# Weighting by a power of the diameter as a shift

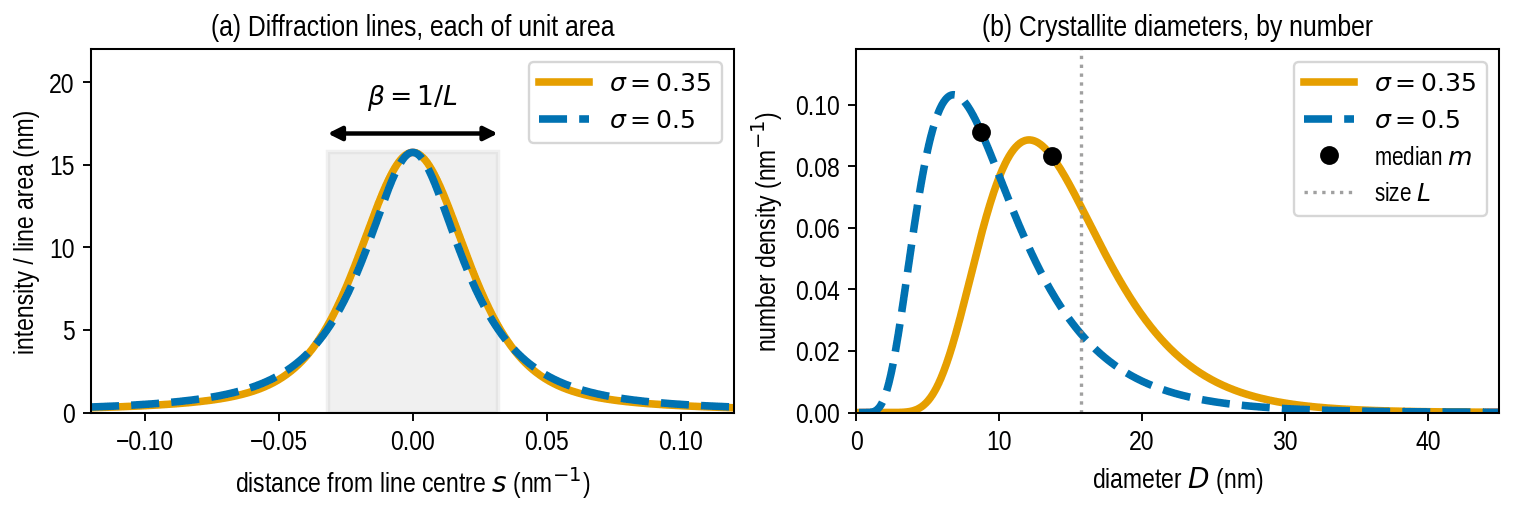

The two populations in panel (b) consist of spherical crystallites with lognormal diameters $D$. Panel (a) shows the diffraction lines calculated for them in the kinematic limit, broadened by size alone, without strain or instrumental width. The populations differ plainly, yet their lines share one height and one area, and therefore one integral breadth $\beta$ and one size $L=1/\beta$. The reason lies in how a lognormal distribution responds to weighting.

Let $m$ be the number median and $\sigma$ the standard deviation of $\ln D$. On a logarithmic axis, with the density taken per unit $\ln D$, the distribution is a Gaussian centred at $\ln m$. Multiplying it by $D^n=e^{n\ln D}$ and completing the square gives, after normalization, the same Gaussian centred at $\ln m+n\sigma^2$. Weighting neither widens nor skews the curve; it slides it. Each power of $D$ multiplies the median by $e^{\sigma^2}$.

One such step can be seen in panel (b). The density there is taken per unit $D$, which divides the logarithmic density by $D$ and so moves its maximum back by one power. On each curve, the ratio of the diameter at the black dot to the diameter at the crest is therefore exactly $e^{\sigma^2}$. The dashed curve has the longer stride: its median lies at the smaller diameter, but it gains on the other with every power.

How many powers does the diffraction line apply? A sphere contributes to the peak height in proportion to $D^4$ and to the line area in proportion to $D^3$. With the geometrical factor for a sphere,

$$L=\frac34\,\frac{\langle D^4\rangle}{\langle D^3\rangle}=\frac34\,m\,e^{7\sigma^2/2},$$

where the brackets denote averages by number. The exponent is three and a half steps. The half arises because $\ln\langle D^n\rangle$ is quadratic in $n$: its increase from $n=3$ to $n=4$ equals its slope midway, and that slope is the logarithm of the median after weighting by $D^n$. Thus $\tfrac43L$ is the median of the population weighted by $D^{7/2}$.

The dots allow a check. Per power, the dashed population gains $0.5^2-0.35^2=0.1275$ in $\ln D$. Read the two medians from panel (b), take the logarithm of their ratio, and divide by this gain. The quotient is the number of powers after which the medians coincide, and within reading accuracy it is the $7/2$ required by the line. They meet at four thirds of the diameter marked by the dotted line, near 21 nm, well out on the falling side of both number distributions. Any lognormal population whose median reaches that point after three and a half of its own steps has the same integral breadth.

The tails stop the slide at a different place. Far from the centre, the intensity of a sphere is proportional to $D^2/s^2$, with $s$ the distance from the line centre. Relative to the peak, the summed line therefore tends to

$$\frac{I(s)}{I(0)}\to\frac{\langle D^2\rangle}{\pi^2s^2\langle D^4\rangle}=\frac{1}{(\pi s\,m_V)^2},\qquad m_V=m\,e^{3\sigma^2}.$$

Here $m_V$ is the volume-weighted median, reached after three steps. At that stage the dashed population is still half a step short of drawing level: its median is smaller by $0.1275/2$ in $\ln D$, or about 6%. Since $m_V$ enters as an inverse square, its tail should be higher by a factor $e^{0.1275}$, about 14%, in the far limit.

Panel (a) shows the sign of this difference. Follow the lines outward past the edges of the shaded rectangle: they cross, and the dashed one stays above. Nearer the centre it runs below, as it must if height and area are both to agree. The integral breadth records where the populations meet; the small separation in the tails records that they arrived with different strides, and so carries the information on $\sigma$ that $L$ alone lacks.